\section*{The sharp depletion edge in the weak-inversion current}

The weak-inversion drain current of a long n-channel MOSFET, written with the depletion surface potential $\psi_{sa}$, is
\begin{equation}\label{eq:I0}
I_0=\mu\frac{W}{L}\,C_{dep}\,\phi_t^2\,
\exp\!\left(\frac{\psi_{sa}-2\phi_F-V_{SB}}{\phi_t}\right)
\left[1-e^{-V_{DS}/\phi_t}\right],
\end{equation}
where
\begin{equation}\label{eq:psa}
\sqrt{\psi_{sa}}=-\frac{\gamma}{2}+\sqrt{\frac{\gamma^2}{4}+V_{GB}-V_{FB}},
\qquad
C_{dep}=\frac{\gamma C_{ox}}{2\sqrt{\psi_{sa}}}.
\end{equation}
The assumption I examine is that the depletion layer holds no holes and ends at a sharp edge. I derive \eqref{eq:I0} in a form that confines this assumption to a single function, replace the sharp edge by the Boltzmann distribution of the holes, and evaluate the change for a model silicon transistor that is switched off with $1.2$~V on its drain. To leading order the current is multiplied by $\exp[C_{dep}/(C_{ox}+C_{dep})]$.

\subsection*{Conventions and premises}

The body is p-type, with acceptor density $N_A$, intrinsic density $n_i$ and permittivity $\varepsilon_s$. The channel has width $W$, length $L$ and electron mobility $\mu$; the oxide has thickness $t_{ox}$ and permittivity $\varepsilon_{ox}$. The coordinate $x$ runs from the interface into the body, and $y$ runs from source to drain. I measure the potential $\psi$ from the neutral body and write $\psi_s$ for its surface value, $E=-d\psi/dx$ for the field and $E_s$ for the surface field. The voltages $V_{GB}$, $V_{SB}$ and $V_{DB}$ of gate, source and drain refer to the body, $V_{DS}=V_{DB}-V_{SB}$, and $V_{FB}$ is the flat-band voltage. The drain current is positive when it flows into the drain, and the charges per area $Q_b$ of the body and $Q_n$ of the electrons are magnitudes. With $q$ the elementary charge and $T$ the temperature,
\begin{equation}\label{eq:defs}
\phi_t=\frac{k_BT}{q},\quad
\phi_F=\phi_t\ln\frac{N_A}{n_i},\quad
C_{ox}=\frac{\varepsilon_{ox}}{t_{ox}},\quad
\gamma=\frac{\sqrt{2q\varepsilon_sN_A}}{C_{ox}}.
\end{equation}
I take $V_{GB}-V_{FB}>\phi_t$ and $V_{DS}>0$, and use six premises.

\begin{itemize}
\item[P1.] The acceptors are uniform and fully ionised, $N_A\gg n_i$, and the carriers obey Boltzmann statistics. The electron density is $n=N_A\exp[(\psi-2\phi_F-V)/\phi_t]$. The quasi-Fermi potential $V(y)$ is independent of $x$ across the electron layer and runs from $V_{SB}$ at $y=0$ to $V_{DB}$ at $y=L$.
\item[P2.] The channel is gradual over its whole length, so Poisson's equation is solved in $x$ alone. The gate is an equipotential, and any oxide or interface charge is fixed and included in $V_{FB}$.
\item[P3.] The inversion is weak: the electron charge is left out of Poisson's equation.
\item[P4.] The electrons move by drift and diffusion with constant mobility. There is no generation, recombination or gate current, so the leakage of the model is its channel current.
\item[P5.] The electron layer is thin: across it I put $\psi=\psi_s-E_sx$.
\item[P6.] The depletion edge is sharp: the hole density $p$ is zero down to a depth $x_d$ and equals $N_A$ beyond it, where $\psi=0$.
\end{itemize}

I drop P6 and keep P1 to P5.

\subsection*{Where the sharp edge enters}

I first leave the hole profile open. Let $f=1-p/N_A$ be the fraction of the acceptor charge that holes do not compensate. By P2 and P3,
\begin{equation}\label{eq:poisson}
\varepsilon_s\frac{d^2\psi}{dx^2}=qN_Af .
\end{equation}
I multiply by $d\psi/dx$ and integrate from the neutral body, where potential and field vanish:
\begin{equation}\label{eq:G}
\frac{\varepsilon_s}{2}E^2=qN_A\,G(\psi),
\qquad
G(\psi)=\int_0^{\psi}f\,d\psi' .
\end{equation}
Gauss's law gives $Q_b=\varepsilon_sE_s=\gamma C_{ox}\sqrt{G(\psi_s)}$. The voltage across the oxide is $Q_b/C_{ox}$, so the surface potential solves
\begin{equation}\label{eq:gate}
V_{GB}-V_{FB}=\psi_s+\gamma\sqrt{G(\psi_s)} .
\end{equation}
This equation does not contain $V$. Hence $\psi_s$ and $E_s$ are the same all along the channel, there is no field along $y$, and the current is a diffusion current.

By P5 the electron density falls with depth as $\exp(-E_sx/\phi_t)$, and its integral is $Q_n=q\,n(0)\,\phi_t/E_s$, with $n(0)$ the density at the surface. From $\gamma^2C_{ox}^2=2q\varepsilon_sN_A$ I get $qN_A/E_s=\gamma C_{ox}/(2\sqrt{G(\psi_s)})$, so that
\begin{equation}\label{eq:Qn}
Q_n(V)=\frac{\gamma C_{ox}}{2\sqrt{G(\psi_s)}}\,\phi_t\,
\exp\!\left(\frac{\psi_s-2\phi_F-V}{\phi_t}\right).
\end{equation}
By P4 the current $I_D=\mu WQ_n\,dV/dy$ is independent of $y$. Integrating it over the length gives $I_DL=\mu W\int Q_n\,dV$ between $V_{SB}$ and $V_{DB}$. Since $Q_n$ depends on $V$ through the factor $e^{-V/\phi_t}$, the result is
\begin{equation}\label{eq:Igen}
I_D=\mu\frac{W}{L}\,\frac{\gamma C_{ox}}{2\sqrt{G(\psi_s)}}\,\phi_t^2\,
\exp\!\left(\frac{\psi_s-2\phi_F-V_{SB}}{\phi_t}\right)
\left[1-e^{-V_{DS}/\phi_t}\right].
\end{equation}

Now P6 sets $f=1$ wherever $\psi>0$, which makes $G(\psi)=\psi$. Equation \eqref{eq:gate} becomes a quadratic in $\sqrt{\psi_s}$ whose positive root is $\sqrt{\psi_{sa}}$ of \eqref{eq:psa}. The fraction containing $G$ in \eqref{eq:Igen} becomes $C_{dep}=dQ_b/d\psi_s$, and I recover \eqref{eq:I0}.

The sharp edge therefore acts through the single number $G(\psi_s)$, which is used twice. In the prefactor of \eqref{eq:Igen} it sets the thickness $\phi_t/E_s$ of the electron layer, and there an error in $G$ counts relative to $G$ itself. In \eqref{eq:gate} it sets the surface potential, and there the resulting error in $\psi_s$ counts relative to $\phi_t$, because $\psi_s/\phi_t$ stands in the exponent.

\subsection*{Letting the holes in}

In place of P6 I take the holes to be in equilibrium with the body contact, $p=N_Ae^{-\psi/\phi_t}$. Then $f=1-e^{-\psi/\phi_t}$, and the integral in \eqref{eq:G} is
\begin{equation}\label{eq:Gfull}
G(\psi)=\psi-\phi_t+\phi_te^{-\psi/\phi_t}.
\end{equation}
At the surface the last term is $\phi_t\,p(0)/N_A$, and it dies away as the surface is depleted. The constant $-\phi_t$ survives however large $\psi_s$ becomes.

I can trace this constant to the width of the edge. Integrating \eqref{eq:poisson} over depth, once as it stands and once after multiplying by $x$, gives
\begin{equation}\label{eq:moments}
Q_b=qN_A\int_0^\infty f\,dx,
\qquad
\psi_s=\frac{qN_A}{\varepsilon_s}\int_0^\infty xf\,dx .
\end{equation}
Because $f$ falls monotonically from $f(0)<1$ to zero, I may read $f(x)$ as the probability that a non-negative variable $X$ exceeds $x$. The Boltzmann profile is then an average of sharp-edged profiles with edges at depth $X$, and the two integrals are $\langle X\rangle$ and $\langle X^2\rangle/2$. The first relation, with $Q_b^2=2q\varepsilon_sN_AG(\psi_s)$, says that $G(\psi_s)=qN_A\langle X\rangle^2/(2\varepsilon_s)$. Subtracting this from the second leaves the variance $\sigma^2=\langle X^2\rangle-\langle X\rangle^2$:
\begin{equation}\label{eq:var}
\psi_s-G(\psi_s)=\frac{qN_A}{2\varepsilon_s}\,\sigma^2,
\qquad
\sigma^2=2L_D^2\left(1-e^{-\psi_s/\phi_t}\right),
\end{equation}
where $L_D=\sqrt{\varepsilon_s\phi_t/(qN_A)}$ is the Debye length. The charge depends on the mean depth of the edge, and the band bending on its mean square depth. An edge of standard deviation $\sqrt2\,L_D$ thus produces $\phi_t$ more band bending than a sharp edge that encloses the same charge. With $x_d=\sqrt{2\varepsilon_s\psi_{sa}/(qN_A)}$, the parameter that measures the sharpness is
\begin{equation}\label{eq:eta}
\eta=\frac{\phi_t}{\psi_{sa}}=\frac{2L_D^2}{x_d^2}.
\end{equation}

\subsection*{The corrected current}

For $\psi_s\gg\phi_t$ I set the last term of \eqref{eq:Gfull} aside; its effect is computed below. With $\chi=\psi_s-\phi_t$, which is now the value of $G(\psi_s)$, equation \eqref{eq:gate} reads
\begin{equation}\label{eq:chi}
V_{GB}-V_{FB}-\phi_t=\chi+\gamma\sqrt{\chi}.
\end{equation}
This is the quadratic of the sharp edge at a gate voltage lower by $\phi_t$. Treating $\psi_{sa}$ as a function of the gate voltage, I have
\begin{equation}\label{eq:shift}
\chi=\psi_{sa}(V_{GB}-\phi_t),
\qquad
\psi_s=\chi+\phi_t .
\end{equation}
In \eqref{eq:Igen} the prefactor now contains $\sqrt\chi$, and the exponential contains $e^{\chi/\phi_t}$ times one factor of $e$. At fixed $V_{SB}$ and $V_{DS}$ the corrected current is therefore
\begin{equation}\label{eq:I1}
I_1(V_{GB})=e\;I_0(V_{GB}-\phi_t).
\end{equation}
Equivalently, \eqref{eq:I0} and \eqref{eq:psa} keep their form if I make the two replacements $V_{FB}\to V_{FB}+\phi_t$ and $2\phi_F\to2\phi_F-\phi_t$ together.

The factor $e$ raises the current and the shift of the gate voltage lowers it. To see which prevails, I subtract \eqref{eq:chi} from $V_{GB}-V_{FB}=\psi_{sa}+\gamma\sqrt{\psi_{sa}}$ and write the difference of the roots as $(\psi_{sa}-\chi)/(\sqrt{\psi_{sa}}+\sqrt\chi)$:
\begin{equation}\label{eq:mbar}
\psi_{sa}-\chi=\frac{\phi_t}{\bar m},
\qquad
\bar m=1+\frac{\gamma}{\sqrt{\psi_{sa}}+\sqrt\chi}.
\end{equation}
The surface potential thus exceeds $\psi_{sa}$ by $\phi_t(1-1/\bar m)$, and the ratio of the two currents at the same terminal voltages is
\begin{equation}\label{eq:R}
R=\frac{I_1}{I_0}=\sqrt{\frac{\psi_{sa}}{\chi}}\;\exp\!\left(1-\frac{1}{\bar m}\right).
\end{equation}
Since $\bar m>1$ and $\chi<\psi_{sa}$, both factors exceed one, and the sharp edge underestimates the current. The square root is the thickening of the electron layer in the weaker surface field. The exponential is the rise of the electron density at the surface, and it lies between $1$ and $e$.

\subsection*{The first correction}

I expand \eqref{eq:R} in $\eta$ at fixed $\gamma$ and $\psi_{sa}$. The coefficients contain the slope factor
\begin{equation}\label{eq:m}
m=1+\frac{\gamma}{2\sqrt{\psi_{sa}}}=1+\frac{C_{dep}}{C_{ox}},
\qquad
\frac{d\psi_{sa}}{dV_{GB}}=\frac1m ,
\end{equation}
where the derivative follows from differentiating the quadratic for $\psi_{sa}$. At lowest order $\bar m=m$, so \eqref{eq:mbar} gives $\chi/\psi_{sa}=1-\eta/m+O(\eta^2)$. Putting this back into $\bar m$ and into the square root, I find
\begin{equation}\label{eq:steps}
\bar m=m+\frac{m-1}{4m}\,\eta+O(\eta^2),
\qquad
\frac12\ln\frac{\psi_{sa}}{\chi}=\frac{\eta}{2m}+O(\eta^2).
\end{equation}
The change of $\bar m$ enters $1-1/\bar m$ divided by $m^2$, and so
\begin{equation}\label{eq:lnR}
\ln R=\frac{m-1}{m}+\eta\left[\frac{1}{2m}+\frac{m-1}{4m^3}\right]+O(\eta^2).
\end{equation}
The leading term gives the first correction to \eqref{eq:I0}:
\begin{equation}\label{eq:lead}
I_1\simeq I_0\,\exp\!\left(\frac{C_{dep}}{C_{ox}+C_{dep}}\right).
\end{equation}

This factor does not tend to one as $\eta\to0$. A sharper edge makes the error in $\psi_s$ smaller in proportion to $\phi_t$, but the current responds to that error divided by $\phi_t$, and the quotient stays finite. For the same reason the leading factor contains no temperature at fixed $\gamma$ and $V_{GB}-V_{FB}$.

A charge balance gives me the same exponent by a second route. At fixed $\psi_s$, replacing $\sqrt{\psi_s}$ by $\sqrt{\psi_s-\phi_t}$ lowers $Q_b$ by $C_{dep}\phi_t$ to first order. At fixed gate voltage a rise $\delta\psi_s$ lowers the gate charge by $C_{ox}\,\delta\psi_s$ and raises $Q_b$ by $C_{dep}\,\delta\psi_s$. The two charges balance again when $(C_{ox}+C_{dep})\,\delta\psi_s=C_{dep}\phi_t$, and $e^{\delta\psi_s/\phi_t}$ is then the factor in \eqref{eq:lead}.

\subsection*{Size in an off transistor}

The conditions are $T=300$~K, $V_{GB}=0$~V, $V_{SB}=0$~V and $V_{DS}=1.2$~V. For silicon I take the static dielectric constant $11.7$ (compiled value, Ioffe Institute). The other parameters are assumed: $N_A=10^{18}$~cm$^{-3}$, $n_i=10^{10}$~cm$^{-3}$, an oxide of thickness $2.5$~nm and relative permittivity $3.9$, $V_{FB}=-1.0$~V, $\mu=300$~cm$^2$/(V\,s), $W=1000$~nm and $L=1000$~nm. The numbers that follow belong to this model transistor.

From \eqref{eq:defs}, $\phi_t=25.85$~mV, $2\phi_F=0.952$~V, $C_{ox}=0.0138$~F/m$^2$ and $\gamma=0.417$~V$^{1/2}$. Equation \eqref{eq:psa} gives $\psi_{sa}=0.6609$~V, which lies between $\phi_F$ and $2\phi_F$, and $C_{dep}=0.00354$~F/m$^2$. Hence $m=1.257$ and $\eta=0.0391$. The sharp edge lies at $x_d=29.2$~nm, and the Boltzmann edge has the standard deviation $\sigma=5.78$~nm.

With the holes included, \eqref{eq:shift} gives $\psi_s=0.6662$~V. The surface potential has risen by $5.31$~mV, or $0.80$\,\% of its value. The table shows what this does to the off current; its last line comes from solving \eqref{eq:gate} numerically with the whole of \eqref{eq:Gfull} and inserting the root in \eqref{eq:Igen}.

\begin{center}
\begin{tabular}{lcc}
\hline
Treatment & $I_D/I_0$ & $I_D$ (pA)\\
\hline
Sharp edge, \eqref{eq:I0} & $1$ & $0.900$\\
Leading factor, \eqref{eq:lead} & $1.2265$ & $1.104$\\
Both terms of \eqref{eq:lnR} & $1.2473$ & $1.122$\\
Closed form, \eqref{eq:R} & $1.2476$ & $1.123$\\
Numerical root & $1.2476$ & $1.123$\\
\hline
\end{tabular}
\end{center}

The off current rises by $24.8$\,\%. In \eqref{eq:R} the exponential contributes a factor $1.228$ and the square root a factor $1.016$, so the shift of the surface potential accounts for $93$\,\% of $\ln R$. Writing $\sqrt{\psi_{sa}-\phi_t}$ in $C_{dep}$ while leaving the exponent alone would give the factor $(1-\eta)^{-1/2}=1.020$ and miss most of the correction. Shifting $V_{FB}$ without shifting $2\phi_F$ would give $R/e=0.459$, a change in the wrong direction.

The drain voltage enters both currents through the same bracket, which at $1.2$~V differs from one by $6.9 \times 10^{-21}$. The bracket cancels in $R$, as do $\mu$, $W/L$ and $n_i$. Under P2 and P3 the relative correction is therefore the same at every drain bias, and among the assumed parameters it depends on $N_A$, $C_{ox}$ and $V_{FB}$.

I can express the correction as the increase $\Delta V$ of gate voltage that makes $I_0$ equal to $I_1$. Differentiating \eqref{eq:I0} with the help of \eqref{eq:m} gives the subthreshold swing, the gate voltage per decade of current:
\begin{equation}\label{eq:swing}
S_0=\ln10\left(\frac{\partial\ln I_0}{\partial V_{GB}}\right)^{-1}
=\frac{m\,\phi_t\ln10}{1-\eta/2}.
\end{equation}
At leading order $\Delta V=m\phi_t\ln R=(m-1)\phi_t$, which is $6.63$~mV; solving $I_0(V_{GB}+\Delta V)=I_1(V_{GB})$ numerically gives $7.33$~mV. By \eqref{eq:I1} the corrected swing is \eqref{eq:swing} with $\chi$ in place of $\psi_{sa}$ in both $m$ and $\eta$. It is $76.6$~mV per decade, against $S_0=76.3$~mV per decade, a change of less than one per cent.

At fixed $V_{GB}-V_{FB}$ a thicker oxide raises $\gamma$ and lowers $\psi_{sa}$. Both changes raise $m$, and with it the leading factor. I evaluate this for two further assumed thicknesses, with the other parameters unchanged; in all three cases $\psi_s$ lies between $\phi_F$ and $2\phi_F-5\phi_t$.

The plot below shows $I_D/I_0$ over this range of thickness, at fixed $N_A=10^{18}$~cm$^{-3}$, $V_{GB}-V_{FB}=1.0$~V and $T=300$~K, and the table after it lists the three cases. The closed form \eqref{eq:R} rises from $1.150$ at $1.5$~nm to $1.399$ at $4$~nm, and the leading factor \eqref{eq:lead} follows it closely from below. The factor $(1-\eta)^{-1/2}$, which comes from changing $C_{dep}$ alone, stays near one and misses most of the correction at every thickness shown.

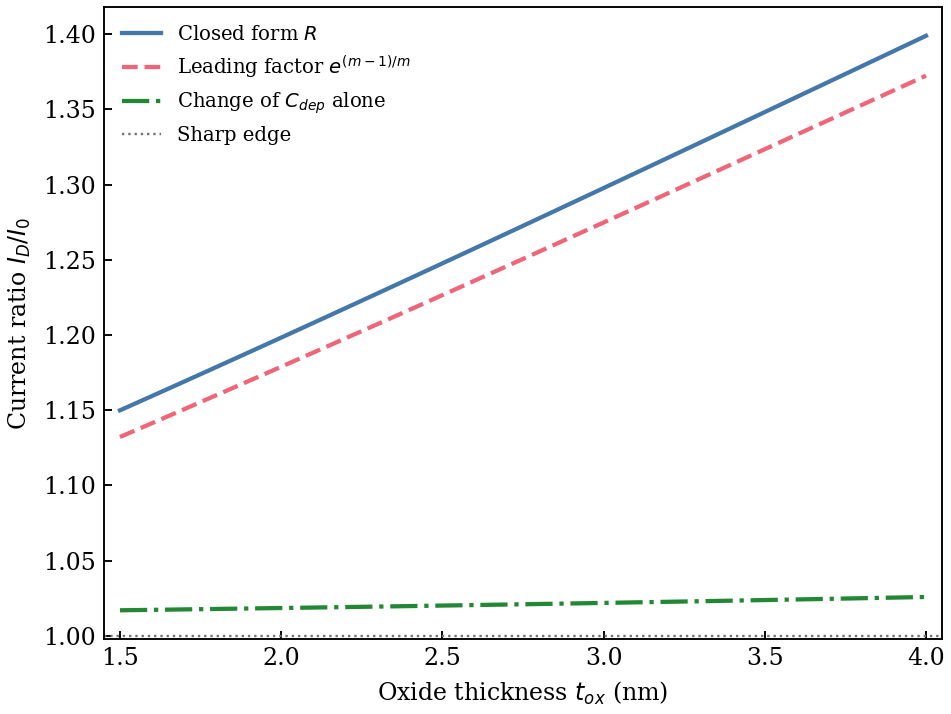

\begin{center}
\begin{tabular}{ccccc}
\hline
$t_{ox}$ (nm) & $\psi_{sa}$ (V) & $m$ & $e^{(m-1)/m}$ & $R$\\
\hline
$1.5$ & $0.779$ & $1.142$ & $1.132$ & $1.150$\\
$2.5$ & $0.661$ & $1.257$ & $1.227$ & $1.248$\\
$4$ & $0.519$ & $1.463$ & $1.372$ & $1.399$\\
\hline
\end{tabular}
\end{center}

\subsection*{The terms I left out beside it}

Two terms are missing from $G=\psi_s-\phi_t$: the last term of \eqref{eq:Gfull} and, by P3, the electron charge. If a small amount $\Delta G$ is added under the root in \eqref{eq:gate}, linearising about \eqref{eq:chi} gives
\begin{equation}\label{eq:resp}
\delta\psi_s=-\left(1-\frac{1}{m_\chi}\right)\Delta G,
\qquad
m_\chi=1+\frac{\gamma}{2\sqrt\chi}.
\end{equation}
For the holes at the surface $\Delta G=\phi_te^{-\psi_s/\phi_t}$, and with the $2.5$~nm oxide $\delta\psi_s/\phi_t=-1.3 \times 10^{-12}$. The electrons add $n/N_A$ to $f$ and hence $\Delta G=\phi_t\,n(0)/N_A$, where I drop the electron density of the body beside $n(0)$. This term is largest at the source, where $n(0)/N_A=1.6 \times 10^{-5}$ and $\delta\psi_s/\phi_t=-3.2 \times 10^{-6}$. The soft edge shifts $\psi_s/\phi_t$ by $0.205$, more than ten thousand times either amount, so it is consistent to keep the constant $-\phi_t$ and omit these two terms.

Premise P5 needs its own check, because the field varies across the electron layer by a relative amount of order $\eta$. I undo P5 by integrating the electron density with $dx=-d\psi/E$ and the field of \eqref{eq:G}, counting the electrons down to the depth at which $\psi=\phi_t$. This multiplies \eqref{eq:Qn}, and therefore the current, by
\begin{equation}\label{eq:K}
K=\frac{1}{\phi_t}\int_{\phi_t}^{\psi_s}
e^{(\psi-\psi_s)/\phi_t}\sqrt{\frac{G(\psi_s)}{G(\psi)}}\;d\psi
\simeq1+\frac{\phi_t}{2G(\psi_s)}+\frac{3\phi_t^2}{4G(\psi_s)^2}.
\end{equation}
For the expansion I put $w=(\psi_s-\psi)/\phi_t$ and $G(\psi)=G(\psi_s)-\phi_tw$, expand the root in $w$, and integrate each term against $e^{-w}$ from zero to infinity. Numerical integration gives $K_0=1.0208$ for the sharp edge and $K_1=1.0216$ for the Boltzmann edge.

The excess $K_0-1$ is less than a tenth of $R-1$, but it is larger than the term of order $\eta$ in \eqref{eq:lnR}, which is $0.0168$. A current correct through order $\eta$ therefore needs $K$ as well; with both P5 and P6 dropped it is $K_1I_1=1.15$~pA. In the comparison of the two edges $K$ cancels at order $\eta$, since \eqref{eq:mbar} and \eqref{eq:K} give $K_1/K_0-1=\eta^2/(2m)$ at lowest order. Without P5 the ratio of the currents is $RK_1/K_0=1.2485$, against $R=1.2476$ with it.

Under P1 to P5, with $\psi_s\gg\phi_t$ and $n(0)\ll N_A$, the current with the Boltzmann edge is thus given by \eqref{eq:I1}. For the model transistor at $1.2$~V drain bias it is $1.12$~pA in place of $0.900$~pA, an increase of $24.8$\,\%, of which the leading factor \eqref{eq:lead} supplies $22.7$ percentage points.